# Exponential reservoir tail at a Si-to-Ge wire junction

I cut the Si supply to an Au alloy droplet and ask over what grown length the wire stops being Si. The answer I want to take apart is

$$\ell=\frac{R\,F(\beta)}{3k},\qquad F(\beta)=\frac{(1-\cos\beta)^2(2+\cos\beta)}{\sin^3\beta}.$$

## Premises and derivation

The droplet is a spherical cap of constant volume on a flat, circular growth front of radius $R$. Its contact angle $\beta$ is measured through the liquid, from the plane of the front. The liquid is well mixed, and Si leaves it into the wire alone. I write $c$ for the number of Si atoms per volume of liquid and $kc$ for the number per volume of the solid being formed, with $k$ constant. The coordinate $z$ is the length grown since the cut.

The sphere has radius $R/\sin\beta$, so the cap volume is

$$V=\int_{R\cot\beta}^{R/\sin\beta}\pi\left(\frac{R^2}{\sin^2\beta}-x^2\right)dx=\frac{\pi R^3}{3}F(\beta).$$

Growth by $dz$ removes $kc\,\pi R^2dz$ atoms:

$$V\,dc=-kc\,\pi R^2\,dz\quad\Rightarrow\quad \frac{c}{c_0}=e^{-z/\ell},\qquad \ell=\frac{V}{k\pi R^2}=\frac{RF}{3k}.$$

The area under the normalised profile is $\ell$. Thus $\ell$ is also the length of wire, at its composition before the cut, that the stored Si could build.

**Setting.** I take $R=$ 20 nm, an assumed $\beta=$ 110° and an assumed $k=$ 5. Then $F=$ 3.60 and $\ell=$ 4.80 nm. These lengths belong to the model junction.

The value of $k$ is tied to the starting composition. If liquid and solid have equal atomic densities, which I assume here, a solid Si fraction $x_0$ needs a liquid fraction $x_0/k\le1$. A pure Si start therefore needs $k\ge1$; my $k$ puts a Si fraction of 0.200 in the droplet at the cut. The regime $k\ll1$ belongs to a dilute start with $x_0\le k$.

## Dimensional analysis

The balance contains $R$, $k$, $\beta$ and $z$. Time has cancelled, so the growth rate may vary without changing the profile in $z$. With $R$ the one length among the parameters, $\ell/R$ must be a function of $k$ and $\beta$. The balance fixes it as $F/(3k)$, so $R$ and $k$ enter through $R/k$.

Near the cut, $z\ll\ell$,

$$\frac{c}{c_0}=1-\frac z\ell+\frac{z^2}{2\ell^2}+\dots$$

For $z\gg\ell$ the profile is exponentially small. The distance between the levels 0.9 and 0.1 is $\ell\ln9$, here 10.5 nm.

## Contact angle: flat cap to nearly full sphere

With $t=\tan(\beta/2)$ the angular factor collapses to

$$F=\frac{3t+t^3}{2}.$$

The two terms are equal at $t=\sqrt3$, so the crossover lies at $\beta=2\pi/3$. Below it the linear term is larger, above it the cubic one.

For a flat cap I insert $t=\beta/2+\beta^3/24+\dots$:

$$F=\frac{3\beta}{4}+\frac{\beta^3}{8}+\dots,\qquad \ell=\frac{R\beta}{4k}\left(1+\frac{\beta^2}{6}+\dots\right).$$

For a nearly full sphere I set $\delta=\pi-\beta$, so that $t=\cot(\delta/2)=2/\delta-\delta/6+\dots$:

$$F=\frac{4}{\delta^3}+\frac{2}{\delta}+\dots,\qquad \ell=\frac{4R}{3k\delta^3}\left(1+\frac{\delta^2}{2}+\dots\right).$$

Around the hemisphere, $\beta=\pi/2+\varepsilon$, the expansion is $F=2+3\varepsilon+3\varepsilon^2+\dots$

| $\beta$ | $F$ | flat, two terms | sphere, two terms | $\ell$ (nm) |
|---|---|---|---|---|
| $\pi/6$ | 0.412 | 0.411 | 0.987 | 0.549 |
| $\pi/2$ | 2 | 1.66 | 2.31 | 2.67 |
| $2\pi/3$ | 5.20 | 2.72 | 5.39 | 6.93 |
| $5\pi/6$ | 31.6 | 4.21 | 31.7 | 42.1 |

The flat form is within one percent of $F$ in the first row, and the sphere form is within one percent in the last.

## Radius and partition ratio against a slow shutter

Since $\ell\propto R/k$, a thin wire or a large $k$ sharpens the junction until another length takes over. I let the Si supply per grown length fall as $e^{-z/s}$ after a steady state, instead of dropping to zero at once. For $y=c/c_0$,

$$\ell\frac{dy}{dz}+y=e^{-z/s},\quad y(0)=1\quad\Rightarrow\quad y=\frac{\ell e^{-z/\ell}-s e^{-z/s}}{\ell-s}.$$

The solution is symmetric in $\ell$ and $s$, and its area is $\ell+s$. It starts as $1-z^2/(2\ell s)$, so the initial slope of the abrupt case is gone. At $\ell=s$ it becomes $(1+z/\ell)e^{-z/\ell}$.

*Reservoir-limited, $s\ll\ell$.* Once $e^{-z/s}$ has died out,

$$y\simeq e^{-(z-\Delta)/\ell},\qquad \Delta=-\ell\ln\left(1-\frac s\ell\right)=s+\frac{s^2}{2\ell}+\dots$$

The slow shutter delays the tail by $s$ to leading order and leaves its decay length alone.

*Supply-limited, $\ell\ll s$.* By the symmetry, the tail decays over $s$ and is delayed by $\ell+\ell^2/(2s)+\dots$

The crossover $\ell=s$ can be read along either axis:

$$R_s=\frac{3ks}{F},\qquad k_s=\frac{RF}{3s}.$$

With an assumed $s=$ 1 nm, I get $R_s=$ 4.17 nm at my $k$, and $k_s=$ 24.0 at my $R$. The junction is on the reservoir side, with a delay $\Delta=$ 1.12 nm.

Changing the radius by a factor of 10 each way, at fixed $k$, $\beta$ and $s$, gives these widths between the levels 0.9 and 0.1:

| $R$ (nm) | $\ell$ (nm) | abrupt cut, $\ell\ln9$ (nm) | slow shutter (nm) |
|---|---|---|---|
| 2 | 0.480 | 1.05 | 2.56 |
| 20 | 4.80 | 10.5 | 10.9 |
| 200 | 48.0 | 105 | 105 |

In the last row the two widths agree within a tenth of a percent: both levels have moved by the same $\Delta$. The first row lies on the supply side of the crossover.

The width between the levels 0.9 and 0.1 is plotted against $R$ for the slow shutter and the abrupt cut, with $k=$ 5, $\beta=$ 110° and $s=$ 1 nm held fixed. Well above $R_s$ the two curves merge. Below it the abrupt width keeps falling in proportion to $R$, while the slow-shutter width levels off towards $s\ln9=$ 2.20 nm.

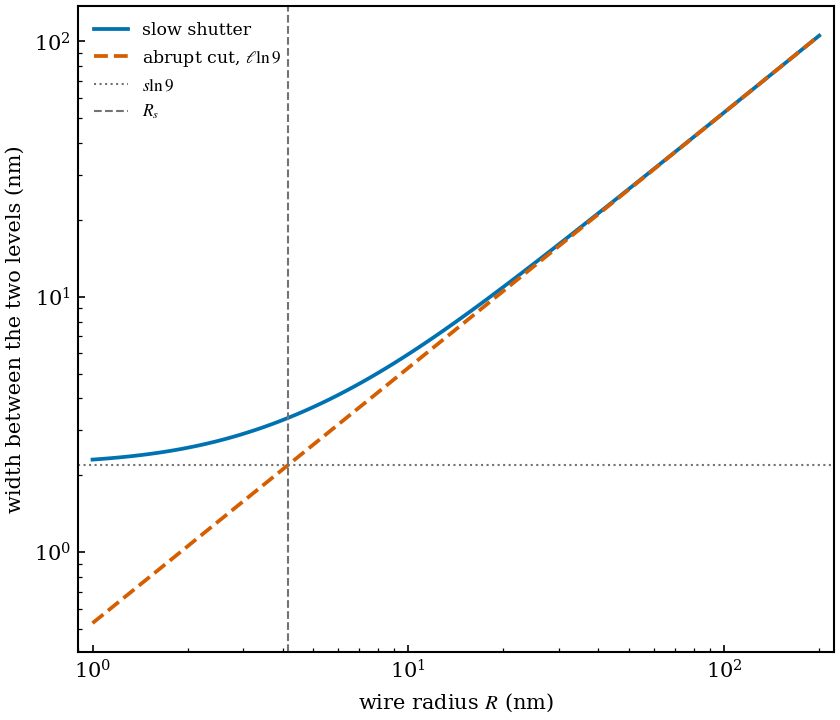

## Very large $k$: the layer height

The continuous balance lets the composition change within one atomic layer. I now return to an abrupt cut and take layers of height $h$. As a premise, each finished layer is uniform and has $k$ times the concentration left in the liquid. Then

$$V(c_{n-1}-c_n)=kc_n\pi R^2h\quad\Rightarrow\quad \frac{c_n}{c_0}=\left(1+\frac h\ell\right)^{-n}.$$

The decay length along the wire is

$$\ell_h=\frac{h}{\ln(1+h/\ell)}.$$

For $h\ll\ell$ this is $\ell_h=\ell+h/2-h^2/(12\ell)+\dots$, so the leading correction is half a layer. For $h\gg\ell$, with $q=h/\ell=3kh/(RF)$,

$$\ell_h=\frac{h}{\ln q}\left(1-\frac{1}{q\ln q}+\dots\right).$$

The power law $1/k$ has turned into an inverse logarithm. The stored amount is unchanged, since $h\sum_{n\ge1}(1+h/\ell)^{-n}=\ell$.

The crossover $h=\ell$ lies at $k_h=RF/(3h)$, where $\ell_h=h/\ln2$. With an assumed $h=$ 0.3 nm, $k_h=$ 80.0. At my $k$ the layered decay length is 4.95 nm, against 4.80 nm from the continuous balance.

## Where the junction sits

For the chosen parameters the order is $h<s<\ell$. Raising $k$ at fixed $R$ and $\beta$ first brings $\ell$ down to $s$, at $k_s$, and then to $h$, at $k_h$. Beyond $k_s$ a further rise in $k$ leaves the far tail at the supply length $s$, so a shorter decay length of the far tail then needs a smaller $s$.